# Hydrogen chemical potential and effective diffusion coefficient

## Statement

Hydrogen in a disordered solid is either mobile, with concentration $C_m$, or held in immobile traps. Let $C$ be the total concentration, $\mu_H$ the hydrogen chemical potential, $T$ the temperature and $k$ the Boltzmann constant. Under premises 1–5 below:

**(a) Chemical diffusion.** A gradient of total concentration relaxes according to

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D_{\rm eff}\frac{\partial C}{\partial x}\right),\qquad D_{\rm eff}=\frac{D_0\,C_m}{kT\,dC/d\mu_H},\qquad C_m=N_{tr}\,e^{-(E_{tr}-\mu_H)/kT}.$$

**(b) Tracer diffusion.** If two isotopes interdiffuse while $C$ is uniform, the coefficient is

$$D^*=D_0\,\frac{C_m}{C},\qquad\text{and}\qquad D^*\le D_{\rm eff}\le D_0 .$$

**(c) Exponential traps.** Let the trap distribution have width $kT_0$ and total density $N_t$, and let $a=T/T_0<1$. In the limit $C_m/N_{tr}\to0$ at fixed $T$, $T_0$ and $N_{tr}/N_t$,

$$D_{\rm eff}\simeq \frac{D_0N_{tr}}{a\,b\,N_t}\left(\frac{C}{b\,N_t}\right)^{T_0/T-1},\qquad b=\frac{\pi a}{\sin\pi a},\qquad \frac{D_{\rm eff}}{D^*}\simeq\frac{T_0}{T}.$$

The sign $\simeq$ means that the ratio of the two sides tends to 1.

## Premises and conventions

The setting is a polycrystalline silicon film. A trap is a grain-boundary site with a broken silicon bond that can bind one hydrogen atom; when occupied, it counts as passivated. All concentrations are averages per unit film volume, taken over regions that contain many grains. Transport is along $x$.

Site energies $E$ are free energies of one hydrogen atom on the site. They and $\mu_H$ share one zero, and a deeper trap has a lower $E$.

1. **Sites.** Each trap holds at most one atom, and atoms on different sites do not interact. The trap density per unit energy, $g(E)$, has a finite integral and depends on neither $x$ nor $t$.
2. **Mobile hydrogen.** Mobile atoms occupy transport sites of density $N_{tr}$ and energy $E_{tr}$, both uniform. These sites are sparsely filled.
3. **Local equilibrium.** Exchange between traps and transport sites is fast compared with changes of the averaged concentrations, so one value $\mu_H(x,t)$ describes both populations.
4. **Flux.** Trapped atoms do not move. Mobile atoms are neutral and obey $J=-D_0\,\partial C_m/\partial x$, with $D_0$ constant at uniform temperature.
5. **Isotopes.** Both isotopes have the same site energies and the same $D_0$.

## Proof of (a)

**Occupation.** A site of energy $E$ has two states: empty, with grand-canonical weight 1, and filled, with weight $e^{-(E-\mu_H)/kT}$. Its mean occupation is therefore

$$f(E)=\frac{1}{1+e^{(E-\mu_H)/kT}} .$$

For the transport sites define

$$z=e^{-(E_{tr}-\mu_H)/kT}.$$

Their occupation is $z/(1+z)$. Sparse filling means $z\ll1$, and to leading order the occupation is $z$. Hence

$$C_m=N_{tr}\,z .$$

The total concentration is a function of $\mu_H$ at fixed temperature:

$$C(\mu_H)=C_m+\int g(E)\,f(E)\,dE .$$

**Derivatives.** Differentiating the exponential gives

$$\frac{dC_m}{d\mu_H}=\frac{C_m}{kT}.$$

For the traps, $\partial f/\partial\mu_H=f(1-f)/kT$. This is bounded by $1/(4kT)$, and $g$ is integrable, so the derivative may be taken under the integral:

$$kT\frac{dC}{d\mu_H}=C_m+\int g\,f(1-f)\,dE. \tag{1}$$

The right side is positive. Thus $C$ increases strictly with $\mu_H$, and $C_m$ can be regarded as a function of $C$.

**Continuity.** Trapping and release move atoms between the two populations without changing their sum. Conservation of hydrogen therefore reads

$$\frac{\partial C}{\partial t}=-\frac{\partial J}{\partial x}=\frac{\partial}{\partial x}\left(D_0\frac{\partial C_m}{\partial x}\right).$$

By the chain rule,

$$D_0\frac{\partial C_m}{\partial x}=D_0\,\frac{dC_m/d\mu_H}{dC/d\mu_H}\,\frac{\partial C}{\partial x}
=\frac{D_0C_m}{kT\,dC/d\mu_H}\,\frac{\partial C}{\partial x}.$$

The factor in front of $\partial C/\partial x$ is $D_{\rm eff}$, which proves (a). The same flux can be written $J=-(D_0C_m/kT)\,\partial\mu_H/\partial x$: the gradient of the chemical potential drives the mobile atoms.

## Proof of (b)

Label the isotopes 1 and 2, with chemical potentials $\mu_1$ and $\mu_2$, and set $\lambda_i=e^{\mu_i/kT}$. A trap is now empty, filled by isotope 1 or filled by isotope 2. The probability that it holds isotope 1 is

$$f_1=\frac{\lambda_1e^{-E/kT}}{1+(\lambda_1+\lambda_2)e^{-E/kT}}
=\varphi\,f,\qquad \varphi=\frac{\lambda_1}{\lambda_1+\lambda_2},$$

where $f$ is the total occupation, with $e^{\mu_H/kT}=\lambda_1+\lambda_2$. The fraction $\varphi$ does not depend on $E$. The sparsely filled transport sites have the same fraction, since their occupation by isotope $i$ is $\lambda_ie^{-E_{tr}/kT}$. Consequently

$$C_1=\varphi\,C,\qquad C_{m,1}=\varphi\,C_m .$$

When $C$ is uniform, so are $\mu_H$ and $C_m$. The flux of isotope 1 becomes

$$J_1=-D_0\frac{\partial C_{m,1}}{\partial x}=-D_0C_m\frac{\partial\varphi}{\partial x}
=-D_0\frac{C_m}{C}\frac{\partial C_1}{\partial x},$$

so $D^*=D_0C_m/C$. Isotope 2 has the opposite flux, because its fraction is $1-\varphi$, and $C$ stays uniform.

For the inequalities, use $0\le f(1-f)\le f$ in equation (1):

$$C_m\le kT\frac{dC}{d\mu_H}\le C .$$

Dividing $D_0C_m$ by each member gives $D^*\le D_{\rm eff}\le D_0$.

## Proof of (c)

Take the exponential distribution

$$g(E)=\frac{N_t}{kT_0}\,e^{(E-E_{tr})/kT_0}\quad(E<E_{tr}),\qquad g(E)=0\quad(E>E_{tr}),$$

whose integral is $N_t$. With $u=(E-E_{tr})/kT$ and $a=T/T_0$, the trapped concentration is

$$C_t=aN_t\int_{-\infty}^{0}\frac{e^{au}}{1+e^{u}/z}\,du .$$

**Integral over the whole line.** Shift the variable by $u=v+\ln z$, then substitute $s=e^v/(1+e^v)$, for which $dv=ds/[s(1-s)]$:

$$\int_{-\infty}^{\infty}\frac{e^{au}}{1+e^u/z}\,du
=z^a\int_{-\infty}^{\infty}\frac{e^{av}}{1+e^v}\,dv
=z^a\int_0^1s^{a-1}(1-s)^{-a}\,ds
=z^a\,\frac{\pi}{\sin\pi a}.$$

The last step uses the beta integral $\Gamma(a)\Gamma(1-a)$ and the reflection formula, valid for $0<a<1$.

**Part above the cutoff.** The range $u>0$ contains no traps and has to be subtracted. There $1+e^u/z>e^u/z$, so

$$0<R=\int_0^\infty\frac{e^{au}}{1+e^u/z}\,du<z\int_0^\infty e^{-(1-a)u}\,du=\frac{z}{1-a}.$$

Therefore

$$C=b\,N_tz^a-aN_tR+N_{tr}z. \tag{2}$$

Relative to the first term, the other two are at most of order $z^{1-a}$. Since $a<1$, this tends to zero with $z$, and

$$C\simeq b\,N_tz^a .$$

**Derivative.** At fixed $T$, $kT\,d/d\mu_H=z\,d/dz$. Applied to equation (2), this gives

$$kT\frac{dC}{d\mu_H}=a\,b\,N_tz^a-aN_tR'+N_{tr}z,\qquad
R'=\int_0^\infty\frac{e^{au}\,e^u/z}{(1+e^u/z)^2}\,du .$$

The integrand of $R'$ is smaller than $z\,e^{-(1-a)u}$, so $0<R'<z/(1-a)$. The same comparison of powers yields

$$kT\frac{dC}{d\mu_H}\simeq a\,b\,N_tz^a\simeq aC .$$

**Assembly.** Insert this into (a):

$$D_{\rm eff}\simeq\frac{D_0C_m}{aC}=\frac{T_0}{T}\,D^* .$$

Inverting $C\simeq bN_tz^a$ gives $C_m=N_{tr}z\simeq N_{tr}[C/(bN_t)]^{1/a}$. Substitution produces

$$D_{\rm eff}\simeq\frac{D_0N_{tr}}{aC}\left(\frac{C}{bN_t}\right)^{1/a}
=\frac{D_0N_{tr}}{a\,b\,N_t}\left(\frac{C}{bN_t}\right)^{1/a-1}.$$

With $1/a=T_0/T$ this is (c). The exponent is positive: added hydrogen raises $\mu_H$, and the mobile concentration then grows by a larger factor than the total.

## Illustration: passivating a polycrystalline silicon strip

Consider a model strip of length $L=$ 10000 nm, annealed at $T=$ 623 K with total hydrogen concentration $C=$ 10¹⁹ cm⁻³. The model parameters are assumed: trap width $kT_0=$ 0.15 eV, trap density $N_t=$ 5 × 10²⁰ cm⁻³, transport-site density $N_{tr}=$ 10²¹ cm⁻³ and mobile diffusion coefficient $D_0=$ 10⁻⁶ cm²/s. The results below belong to this model.

**Chemical potential.** The parameters give $a=$ 0.358 and $b=$ 1.25. From $z=[C/(bN_t)]^{1/a}$ follow

- $z=$ 9.67 × 10⁻⁶;
- $E_{tr}-\mu_H=kT\ln(1/z)=$ 0.620 eV;
- $C_m=$ 9.67 × 10¹⁵ cm⁻³.

A grain-boundary site whose energy lies 0.2 eV below $\mu_H$ is passivated with probability 0.976. Deeper sites have a higher probability, because $f$ decreases with $E$.

**Diffusion coefficients.** The formulas of (c) and (b) give

| Process | Coefficient (cm²/s) |
|---|---|
| Change of total hydrogen content, $D_{\rm eff}$ | 2.70 × 10⁻⁹ |
| Isotope exchange at constant content, $D^*$ | 9.67 × 10⁻¹⁰ |

Their ratio is $T_0/T=$ 2.79. Doubling $C$ multiplies $D_{\rm eff}$ by $2^{T_0/T-1}=$ 3.47.

At the same $\mu_H$, numerical integration over the traps, with the cutoff and the mobile hydrogen included, reproduces both $C$ and $D_{\rm eff}$ within 1 percent.

The coefficient $D_{\rm eff}$ for a change of total content is compared with $D^*$ for isotope exchange in the figure, which plots the limiting formulas against $C$ at $T=$ 623 K, with the other model parameters held at the values above. Both coefficients rise with $C$ as parallel straight lines on logarithmic axes, and $D_{\rm eff}$ stays above $D^*$ by the constant factor $T_0/T=$ 2.79.

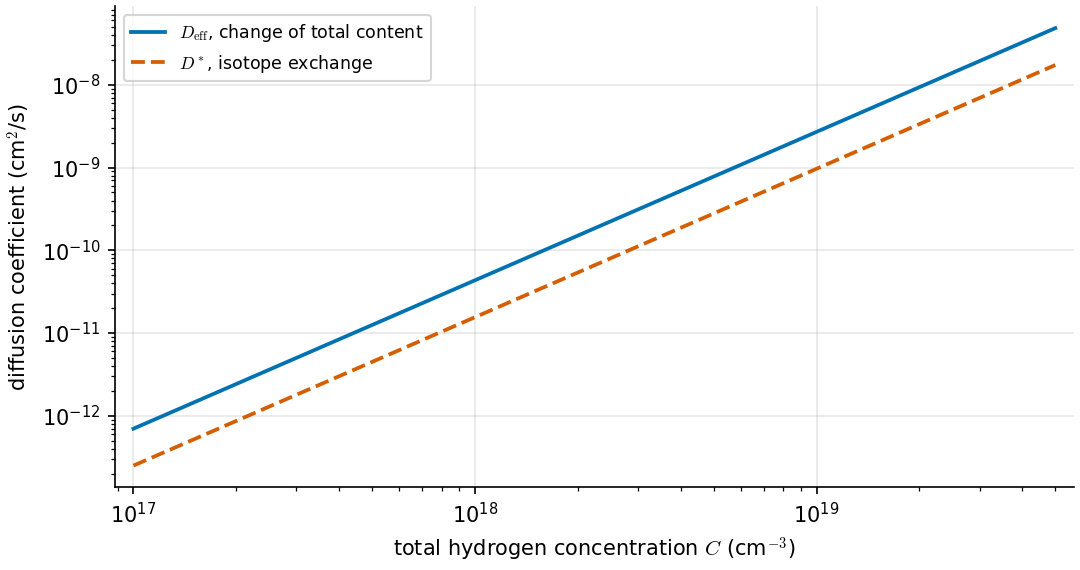

**Relaxation times.** Let hydrogen enter at both ends, $x=0$ and $x=L$, where $\mu_H$ is held fixed. For a small deviation $\delta C$ from the uniform concentration, the diffusion equation to first order is

$$\frac{\partial\,\delta C}{\partial t}=D_{\rm eff}(C)\,\frac{\partial^2\delta C}{\partial x^2}.$$

A deviation proportional to $\sin(\pi x/L)$ vanishes at both ends and decays as $e^{-t/\tau}$, with

$$\tau=\frac{L^2}{\pi^2D_{\rm eff}}=\ \text{the time for decay by a factor } e .$$

Here $\tau=$ 37.5 s. For isotope exchange with the isotope fraction fixed at the ends, the same equation holds with $D^*$, and the time is 105 s. In this model the total hydrogen content thus relaxes faster than the isotope composition, by the factor $T_0/T$.